\section*{Flooding of a thermosyphon: limits and scaling}

\subsection*{The premises}

\textbf{Student.} A thermosyphon cools a chip by evaporating liquid at the bottom of a sealed tube and condensing it at the top, and gravity returns the liquid. If I add heat, more liquid circulates. Why should there be a largest load?

\textbf{Lecturer.} Because rising vapour and falling liquid share one bore, and we put a condition on that counterflow. Take a vertical tube of bore $D$ and area $A=\pi D^2/4$, in a steady state under gravity $g$, with an adiabatic section between evaporator and condenser. Both phases are saturated at one temperature $T$. Their densities are $\rho_l>\rho_v$, the difference is $\Delta\rho=\rho_l-\rho_v$, and the latent heat per unit mass is $h_{fg}$. The superficial velocities $j_v$ and $j_l$ are the volume flow rates divided by $A$, both counted positive. Define
\begin{equation}
j_v^*=j_v\sqrt{\frac{\rho_v}{gD\,\Delta\rho}},\qquad
j_l^*=j_l\sqrt{\frac{\rho_l}{gD\,\Delta\rho}}.
\label{eq:jstar}
\end{equation}
Our premise is the Wallis relation: counterflow is possible while
\begin{equation}
\sqrt{j_v^*}+m\sqrt{j_l^*}\le C,
\label{eq:wallis}
\end{equation}
and equality marks flooding. We take $C$ and $m$ as positive constants, independent of flow rates, bore and fluid.

\textbf{Student.} That is one condition on two velocities. And the liquid film occupies part of the bore, so I seem to need its thickness too.

\textbf{Lecturer.} The velocities are defined on the full area, so the thickness does not enter. For the second condition, cut the tube in the adiabatic section. The mass below the cut is constant, so the upward and downward mass rates are equal. Each unit of mass leaves as saturated vapour and returns as saturated liquid, carrying away $h_{fg}$. At heat load $Q$ the mass flux of either phase is therefore
\begin{equation}
G=\rho_vj_v=\rho_lj_l=\frac{Q}{h_{fg}A}.
\label{eq:balance}
\end{equation}
A cut within the evaporator or condenser carries a part of this flow, so the adiabatic section is where we apply \eqref{eq:wallis}.

\subsection*{What dimensions decide}

\textbf{Student.} Before I accept that relation, how much follows without it?

\textbf{Lecturer.} Suppose the flooding value of $G$ is fixed by $\rho_v$, $\rho_l$, $D$ and the buoyancy per unit volume $g\Delta\rho$. Five quantities with three independent dimensions give two groups, by Buckingham's theorem. One is $r=\rho_v/\rho_l$, with $0<r<1$. For the other, match $G$ to $\rho_v^{\,a}(g\Delta\rho)^bD^c$. Mass gives $a+b=1$, time gives $2b=1$, and length gives $-3a-2b+c=-2$. Hence $a=b=c=1/2$, and
\begin{equation}
Q_{\max}=h_{fg}A\sqrt{gD\rho_v\Delta\rho}\;\Phi(r),
\label{eq:dim}
\end{equation}
where $\Phi$ is an undetermined function, equal to $j_v^*$ at flooding.

\textbf{Student.} You chose $\rho_v$ under the root. I could choose $\rho_l$.

\textbf{Lecturer.} Then your function would be $\sqrt r\,\Phi(r)$, and the load would be the same. Dimensions leave the dependence on $r$ open, and the Wallis relation supplies it. Equations \eqref{eq:jstar} and \eqref{eq:balance} give
\begin{equation}
j_v^*=\frac{G}{\sqrt{gD\rho_v\Delta\rho}},\qquad j_l^*=\sqrt r\,j_v^*.
\end{equation}
With $x=mr^{1/4}$, condition \eqref{eq:wallis} becomes $\sqrt{j_v^*}\,(1+x)\le C$. Its left side grows as $\sqrt Q$, so it reaches $C$ at a single load. Thus $\Phi=C^2/(1+x)^2$, and
\begin{equation}
Q_{\max}=\frac{C^2h_{fg}A\sqrt{gD\rho_v(\rho_l-\rho_v)}}{\left[1+m(\rho_v/\rho_l)^{1/4}\right]^2}.
\label{eq:qmax}
\end{equation}

\subsection*{Numbers for a model tube}

\textbf{Student.} What does that give for water in a bore of 15~mm at 330~K?

\textbf{Lecturer.} We use a water-like model fluid, and every number below belongs to that model. Assume $\rho_l=1000$~kg/m$^3$, $h_{fg}=2400$~kJ/kg and a saturation pressure $p_0=17$~kPa at $T_0=330$~K. Assume also $C=0.8$ and $m=1$, and take $g=9.81$~m/s$^2$. Treat the vapour as an ideal gas of molecular mass $M=18$~amu, so that $\rho_v=pM/(k_BT)$ at pressure $p$, with $k_B$ the Boltzmann constant.

Then $\rho_v=0.112$~kg/m$^3$, $r=1.12 \times 10^{-4}$ and $x=0.103$. Equation \eqref{eq:qmax} gives
\begin{equation}
Q_{\max}=0.904\ \mathrm{kW}.
\end{equation}
At this load the superficial velocities are $j_v=19.1$~m/s and $j_l=2.13$~mm/s.

\subsection*{Vapour term against liquid term}

\textbf{Student.} With that density ratio I would drop the liquid term altogether.

\textbf{Lecturer.} Work out what that costs. Let $Q_v$ be the load at which the vapour term alone would reach $C$, and $Q_l$ the load at which the liquid term alone would:
\begin{equation}
Q_v=C^2h_{fg}A\sqrt{gD\rho_v\Delta\rho},\qquad
Q_l=\frac{C^2}{m^2}h_{fg}A\sqrt{gD\rho_l\Delta\rho}=\frac{Q_v}{x^2}.
\end{equation}
Equation \eqref{eq:qmax} then reads
\begin{equation}
Q_{\max}^{-1/2}=Q_v^{-1/2}+Q_l^{-1/2},
\end{equation}
so the limit lies below both. The binomial series gives the two regimes:
\begin{equation}
Q_{\max}=Q_v\left(1-2x+3x^2-\cdots\right),\qquad x<1,
\label{eq:small}
\end{equation}
\begin{equation}
Q_{\max}=Q_l\left(1-\frac2x+\frac3{x^2}-\cdots\right),\qquad x>1.
\end{equation}
At fixed $r$ these are also the regimes of small and large $m$. The limit tends to a constant in the first and falls as $m^{-2}$ in the second. The asymptotes cross at $x=1$, where each is four times $Q_{\max}$.

You can see the limit bend slowly from the plateau $Q_v$ towards the falling line $Q_l$, staying below both and lying furthest from the nearer one at the crossover. The figure shows the three loads against $m$ on logarithmic axes for our model fluid, with $D=15$~mm, $C=0.8$ and $T=330$~K held fixed, so that $r=1.12 \times 10^{-4}$ throughout.

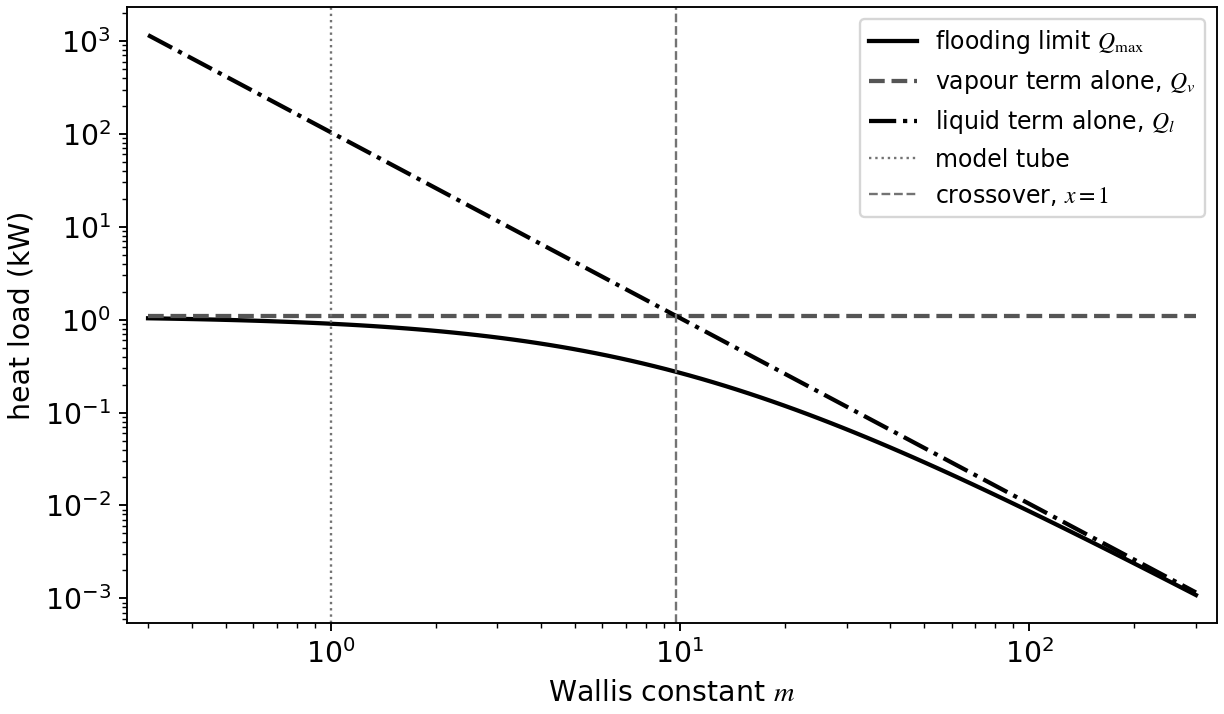

\textbf{Student.} Can the fluid reach that crossover?

\textbf{Lecturer.} It needs $r=m^{-4}$. Since $r<1$, it is out of reach for $m\le1$. At our density ratio it would take $m=9.73$. Our tube is on the vapour side, with $Q_v=1.10$~kW and $Q_l=104$~kW.

\textbf{Student.} Then I was right: the two are far apart, and $Q_v$ should do.

\textbf{Lecturer.} They combine through their square roots, and $r$ enters through its fourth root. Your estimate exceeds $Q_{\max}$ by the fraction $(1+x)^2-1$, here 21.6 per cent. To keep that excess within a tolerance $\delta$ you need
\begin{equation}
r\le\left(\frac{\sqrt{1+\delta}-1}{m}\right)^4.
\end{equation}
For $\delta=0.1$ the bound is $5.68 \times 10^{-6}$, and our $r$ is above it. Now keep the first correction in \eqref{eq:small}. Its remainder follows from the identity
\begin{equation}
\frac1{(1+x)^2}-(1-2x)=\frac{x^2(3+2x)}{(1+x)^2}.
\end{equation}
So $Q_v(1-2x)$ falls short by the fraction $x^2(3+2x)$ of $Q_{\max}$. Here it gives 0.874~kW, low by 3.39 per cent. The two estimates bracket the limit for every positive $x$.

\textbf{Student.} Both constants were assumed. Which one matters more?

\textbf{Lecturer.} Differentiate the logarithm of \eqref{eq:qmax}:
\begin{equation}
\frac{\partial\ln Q_{\max}}{\partial\ln C}=2,\qquad
\frac{\partial\ln Q_{\max}}{\partial\ln m}=-\frac{2x}{1+x}.
\end{equation}
The second is $-0.186$ in our tube. It is smaller in magnitude than the first for any $x$, and approaches $-2$ at large $x$, where the load depends on the ratio $C/m$.

\subsection*{Thin vapour and dense vapour}

\textbf{Student.} A denser vapour should push harder on the liquid. Why does your numerator grow with $\rho_v$ when the vapour is thin?

\textbf{Lecturer.} At a given load the mass flux is fixed, so the momentum flux $\rho_vj_v^2=G^2/\rho_v$ falls as the vapour gets denser. Against that, the buoyancy shrinks. To see both effects, hold $\rho_l$ and $h_{fg}$ fixed and write
\begin{equation}
Q_{\max}=Q_0f(r),\qquad Q_0=C^2h_{fg}A\rho_l\sqrt{gD},\qquad
f(r)=\frac{\sqrt{r(1-r)}}{(1+mr^{1/4})^2}.
\end{equation}
For thin vapour at fixed $m$,
\begin{equation}
f=\sqrt r\left[1-2mr^{1/4}+O(r^{1/2})\right].
\end{equation}
The buoyancy factor $\sqrt{1-r}$ first enters the bracket at order $r$. For nearly equal densities put $r=1-\epsilon$. To first order in $\epsilon$, the factor $\sqrt r$ changes by the fraction $-\epsilon/2$, and the inverse denominator by $m\epsilon/[2(1+m)]$. Adding them gives
\begin{equation}
f=\frac{\sqrt\epsilon}{(1+m)^2}\left[1-\frac{\epsilon}{2(1+m)}+O(\epsilon^2)\right].
\end{equation}

\textbf{Student.} So it vanishes at both ends. Is the maximum at $r=1/2$, where the numerator peaks?

\textbf{Lecturer.} The denominator moves it lower. The logarithmic slope is
\begin{equation}
s=\frac{d\ln f}{d\ln r}=\frac12\left(\frac1{1+x}-\frac r{1-r}\right),
\label{eq:slope}
\end{equation}
and it vanishes at the root $r_*$ of
\begin{equation}
r_*\left(2+mr_*^{1/4}\right)=1.
\end{equation}
The left side rises monotonically from zero and exceeds one at $r_*=1/2$, so there is one maximum, below $1/2$. For small $m$, insert $1/2$ in the fourth root. For large $m$, iterate $r_*=m^{-4/5}(1-2r_*)^{4/5}$. The results are
\begin{equation}
r_*\simeq\frac12-2^{-9/4}m\quad(m\ll1),\qquad
r_*\simeq m^{-4/5}\left(1-\frac85m^{-4/5}\right)\quad(m\gg1).
\end{equation}
For our $m$ the root is $r_*=0.360$, so the model tube lies on the rising branch.

The slope \eqref{eq:slope} is the local exponent of $\rho_v$ in $Q_{\max}$. Because $Q_0$ is proportional to $\rho_l$, the exponent of $\rho_l$ at fixed $\rho_v$ is $1-s$. For $r\ll1$ the load therefore scales as $\sqrt{\rho_v\rho_l}$ at small $x$ and as $\rho_l$ at large $x$. Our tube has $s=0.453$.

\subsection*{Bore and gravity}

\textbf{Student.} Where is the crossover in the bore?

\textbf{Lecturer.} Under these premises there is none, since $r$ contains neither $D$ nor $g$. Already \eqref{eq:dim} gives
\begin{equation}
Q_{\max}\propto D^{5/2}g^{1/2}
\end{equation}
with no correction term. A load $P$ thus needs a bore of at least $D(P/Q_{\max})^{2/5}$. For a chip dissipating 0.5~kW that is 11.8~mm.

Now divide the same total area among $N$ equal tubes that share the load equally. Each has bore $D/\sqrt N$ and carries up to $N^{-5/4}Q_{\max}$, so the bundle carries $N^{-1/4}Q_{\max}$. With $N=4$ the limit drops to 0.639~kW.

\textbf{Student.} You got a pure power by leaving surface tension off the list. It would supply a second length.

\textbf{Lecturer.} Yes. A surface tension $\sigma$ gives the capillary length $\ell=\sqrt{\sigma/(g\Delta\rho)}$ and a third group, $D/\ell$. Dimensions then leave the exponent of $D$ open, and we need a further premise. Suppose the flow must satisfy both \eqref{eq:wallis} and a second condition of the same form, with $\ell$ replacing $D$ in \eqref{eq:jstar}, the same $m$, and a constant $C_K$ replacing $C$. Repeating the steps that led to \eqref{eq:qmax} gives a second limit,
\begin{equation}
Q_K=Q_{\max}\left(\frac{C_K}{C}\right)^2\sqrt{\frac\ell D}\;\propto\;D^2g^{1/4}.
\end{equation}
The smaller of the two limits governs, and they are equal at
\begin{equation}
D_\times=\ell\left(\frac{C_K}{C}\right)^4.
\end{equation}
Below this bore the Wallis limit holds, and the allowed load per unit area grows as $\sqrt D$. Above it, the allowed load per unit area is constant.

With assumed values $\sigma=0.07$~N/m and $C_K=1.8$, we find $\ell=2.67$~mm and $D_\times=68.5$~mm. Our bore is below the crossover, and $Q_K=1.93$~kW exceeds $Q_{\max}$. Since $\ell\propto g^{-1/2}$, the same tube would reach the crossover at an acceleration of $(D_\times/D)^2g$, or 20.8 times $g$.

\subsection*{Temperature}

\textbf{Student.} The chip's load is below the limit. Surely cooling the condenser harder makes it safer still.

\textbf{Lecturer.} If that lowers the saturation temperature, it lowers the flooding limit. Keep $h_{fg}$ and $\rho_l$ constant and take $r\ll1$, dropping the liquid's specific volume against the vapour's in the Clausius--Clapeyron equation. For our ideal vapour this gives $d\ln p/dT=\Theta/T^2$, where $\Theta=Mh_{fg}/k_B=5196$~K. Integration yields
\begin{equation}
p=p_0\exp\left(\frac{\Theta}{T_0}-\frac{\Theta}{T}\right),\qquad
\rho_v=\frac{pM}{k_BT}.
\label{eq:vapour}
\end{equation}
On the cold side $x$ becomes small, and \eqref{eq:small} gives
\begin{equation}
Q_{\max}\propto T^{-1/2}e^{-\Theta/(2T)}\left[1-2x+O(x^2)\right].
\end{equation}
The local exponent follows from \eqref{eq:slope} by the chain rule:
\begin{equation}
\frac{d\ln Q_{\max}}{d\ln T}=s\left(\frac\Theta T-1\right).
\end{equation}
It is positive while $r<r_*$ and $T<\Theta$. At $T_0$ it equals 6.68, a change of 2.03 per cent per kelvin. Inserting \eqref{eq:vapour} in \eqref{eq:qmax} gives these values:

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $p$ (kPa) & $\rho_v$ (kg/m$^3$) & $x$ & $Q_{\max}$ (kW)\\
\hline
300 & 3.52 & 0.0254 & 0.0710 & 0.458\\
330 & 17.0 & 0.112 & 0.103 & 0.904\\
360 & 63.1 & 0.380 & 0.140 & 1.56\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} In the first row the limit is below the chip's load. So a fixed load sets a lowest operating temperature?

\textbf{Lecturer.} It does. Solving $Q_{\max}(T)=P$ for $P=0.5$~kW gives $T=304$~K. Below that temperature the vapour in the model tube is so thin that the speed needed to carry the load violates \eqref{eq:wallis}, and the tube floods.